# Dielectronic recombination of a model Mg⁺ ion with a field cutoff

## Problem

A Mg⁺-like ion captures an electron and is stabilised by a photon:

$$3s+e^-\rightleftharpoons 3p\,nl\rightarrow 3s\,nl+\gamma .$$

Include $n\ge10$ and $l\le9$. All results belong to a model with these assumed parameters:

- Resonance energies $E_n=\Delta-E_h/(2n^2)$, with $E_h$ the hartree and $\Delta$ = 4.4 eV.
- Core radiative rate $A_r$ = 2.5 × 10⁸ s⁻¹.
- Autoionisation rate $A_a=A_0n^{-3}e^{-bl(l+1)}$, with $A_0$ = 1.0 × 10¹⁵ s⁻¹ and $b$ = 0.1.

These rates apply to every state of a configuration, there are no other decays, and resonances add without interference. Collisions occur in zero field with Maxwellian electrons at $kT$ = 3 eV. The stabilised atoms then cross a field $F$ = 20 V/cm, which ionises those whose unshifted level lies above the classical saddle point.

Find (a) the strength $S=\int\sigma\,dE$ of $3p\,30d$, (b) the highest surviving $n$, and (c) the rate coefficient for surviving atoms.

## Solution

### (a) Resonance strength

*Predict: which equilibrium condition links capture to autoionisation?*

Detailed balance equates their rates. For electron, ion and resonance densities $N_e,N_i,N_d$, the Saha equation for nondegenerate electrons of mass $m$ gives

$$\frac{N_d}{N_eN_i}=\lambda^3\frac{g_d}{2g_i}e^{-E_n/kT},\qquad \lambda^3=\left(\frac{h^2}{2\pi mkT}\right)^{3/2}.$$

The 2 counts free-electron spins. The weights $g_i=2$ and $g_d=6\cdot2(2l+1)$ give $g_d/2g_i=3(2l+1)$.

The largest width $\hbar(A_a+A_r)$ is 0.66 meV, below a thousandth of $E_n$ and $kT$. We therefore evaluate the speed times the Maxwell energy distribution at resonance:

$$vf=\sqrt{\frac{8}{\pi m}}\,\frac{E_n\,e^{-E_n/kT}}{(kT)^{3/2}}.$$

With capture strength $S_c$, the balance $N_eN_iS_c\,vf=N_dA_a$ yields

$$S_c=\frac{\pi^2\hbar^3}{mE_n}\frac{g_d}{2g_i}A_a .$$

*Predict: what fraction of captures ends in recombination?*

The branching ratio is $A_r/(A_a+A_r)$, so

$$S=\frac{\pi^2\hbar^3}{mE_n}\frac{g_d}{2g_i}A_rY,\qquad Y=\frac{A_a}{A_a+A_r}.$$

For $3p\,30d$, $A_a$ = 2.03 × 10¹⁰ s⁻¹, $Y$ = 0.988 and $g_d/2g_i=15$. Hence

$S$ = (4.95 × 10⁻³⁰ cm² eV² s / 4.38 eV) × 15 × 2.47 × 10⁸ s⁻¹ = **4.18 × 10⁻²¹ cm² eV**.

### (b) Field cutoff

*Predict: how does the cutoff scale with $F$?*

Along the downhill direction $z>0$, the Rydberg electron's potential energy $-e^2/(4\pi\varepsilon_0z)-eFz$ peaks at $-2E_h\sqrt{F/F_0}$. Here $F_0=E_h/(ea_0)$ = 5.14 × 10⁹ V/cm, with $a_0$ the Bohr radius. Equating the peak to $-E_h/(2n^2)$ gives

$$n_F=\left(\frac{F_0}{16F}\right)^{1/4}.$$

Thus $n_F$ = 63.3, and the highest surviving shell is $N$ = **63**.

### (c) Rate coefficient

Each configuration contributes $S\,vf$:

$$\alpha_{nl}=\lambda^3\frac{g_d}{2g_i}\frac{A_aA_r}{A_a+A_r}e^{-E_n/kT}.$$

Summing gives

$$\alpha=3\lambda^3A_rW,\qquad W=\sum_{n=10}^{N}\sum_{l=0}^{9}(2l+1)\,Y\,e^{-E_n/kT},$$

so $\alpha$ = 3 × 6.38 × 10⁻²³ cm³ × 2.5 × 10⁸ s⁻¹ × 602 = **2.88 × 10⁻¹¹ cm³/s**.

*Predict: does doubling $A_0$ double $\alpha$?*

It multiplies $\alpha$ by just 1.14. For $A_a\gg A_r$, $Y\to1$, and a configuration contributes in proportion to $g_dA_r$, independently of $A_a$.

This suggests counting states: set $Y=1$ up to the largest $l$ with $A_a\ge A_r$, called $L_n$, and $Y=0$ beyond. Then

$$W\approx\sum_{n=10}^{N}(L_n+1)^2e^{-E_n/kT},$$

which gives $\alpha\approx$ 2.89 × 10⁻¹¹ cm³/s, differing from the full sum by 0.3%.

*Predict: what limits this count, the crossover $A_a=A_r$ or the field?*

The crossover limits $l$: $L_n$ falls from 8 at $n=10$ to 4 at $n=N$. For $l=0$ the crossover lies at $n=(A_0/A_r)^{1/3}$ = 159, beyond $N$, so the field ends the series in $n$.

As $A_0$ is varied in the plot, with $A_r$, $b$, $kT$ = 3 eV and $F$ = 20 V/cm held fixed, $\alpha$ grows only about logarithmically, because a larger $A_0$ mainly moves the crossover $A_a=A_r$ to higher $l$. The state count follows the full sum closely around and above the assumed $A_0$. It falls short at the low end, where the highest surviving shells no longer have $A_a\gg A_r$ even for $l=0$.

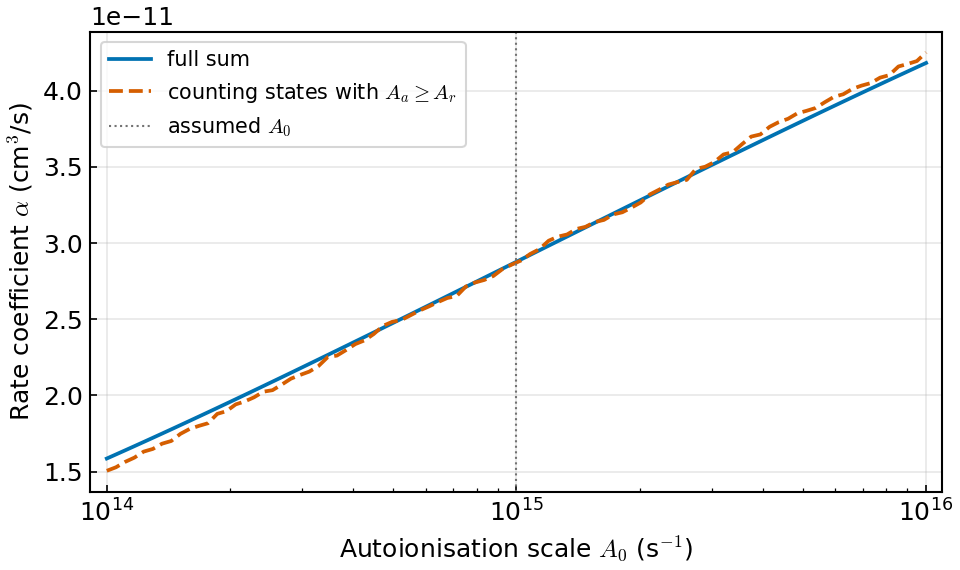

